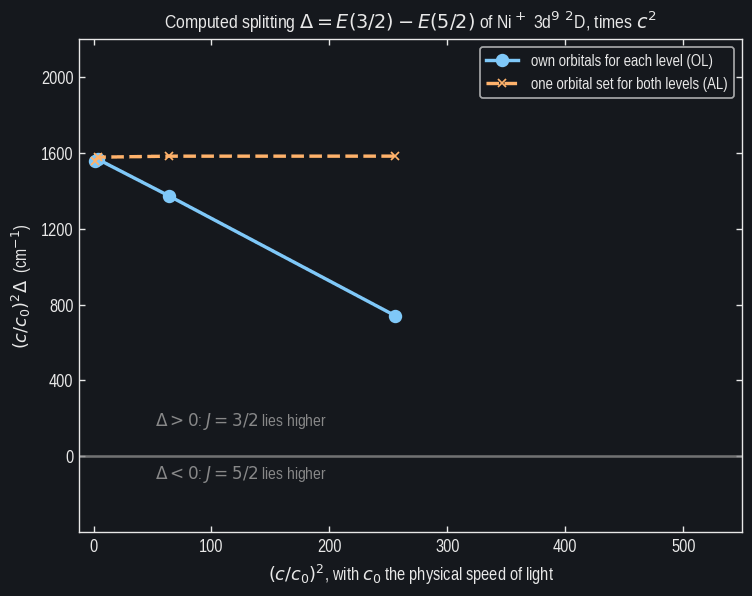

The Ni⁺ ion has two low levels, $J=5/2$ and $J=3/2$, separated by $\Delta$. Here $\Delta$ comes from Dirac–Fock calculations in which the speed of light $c$ is raised step by step above its physical value $c_0$, which gradually switches relativity off. The vertical axis shows $\Delta$ multiplied by $(c/c_0)^2$.

Suppose the blue trend continues to the right. What does $\Delta$ itself approach as $c\to\infty$ when each level has its own orbitals?

**A.** 0  
**B.** about $+3\ \mathrm{cm^{-1}}$  
**C.** about $-3\ \mathrm{cm^{-1}}$  
**D.** It becomes more and more negative, without limit.

**Answer: C.** A straight line on these axes means

$$(c/c_0)^2\,\Delta = A + B\,(c/c_0)^2, \qquad\text{so}\qquad \Delta = B + \frac{A}{(c/c_0)^2}.$$

The second term dies away as $c$ grows, and the slope $B$ is what remains. Read the drop between the last two blue points and divide it by their horizontal distance, $256-64=192$. The line falls, so $B$ is negative: $J=3/2$ ends up slightly below $J=5/2$.

This remainder is not spin–orbit coupling, which has vanished in the limit. It comes from the method: optimising the orbitals separately lowers the energy of $J=3/2$ more than that of $J=5/2$.

**Why the others fail**

- **A** is the limit for the orange line. It runs level at large $c$, so its slope is zero and its $\Delta$ shrinks as $1/c^2$. Sharing one orbital set removes the remainder.
- **B** is $\Delta$ at the last blue point: its height divided by 256. At that $c$, the relativistic part $A/256$ is still about $+6\ \mathrm{cm^{-1}}$ and outweighs the negative remainder.
- **D** describes the plotted product, which does fall without limit if the line continues. Dividing by $(c/c_0)^2$ turns that steady fall into a constant.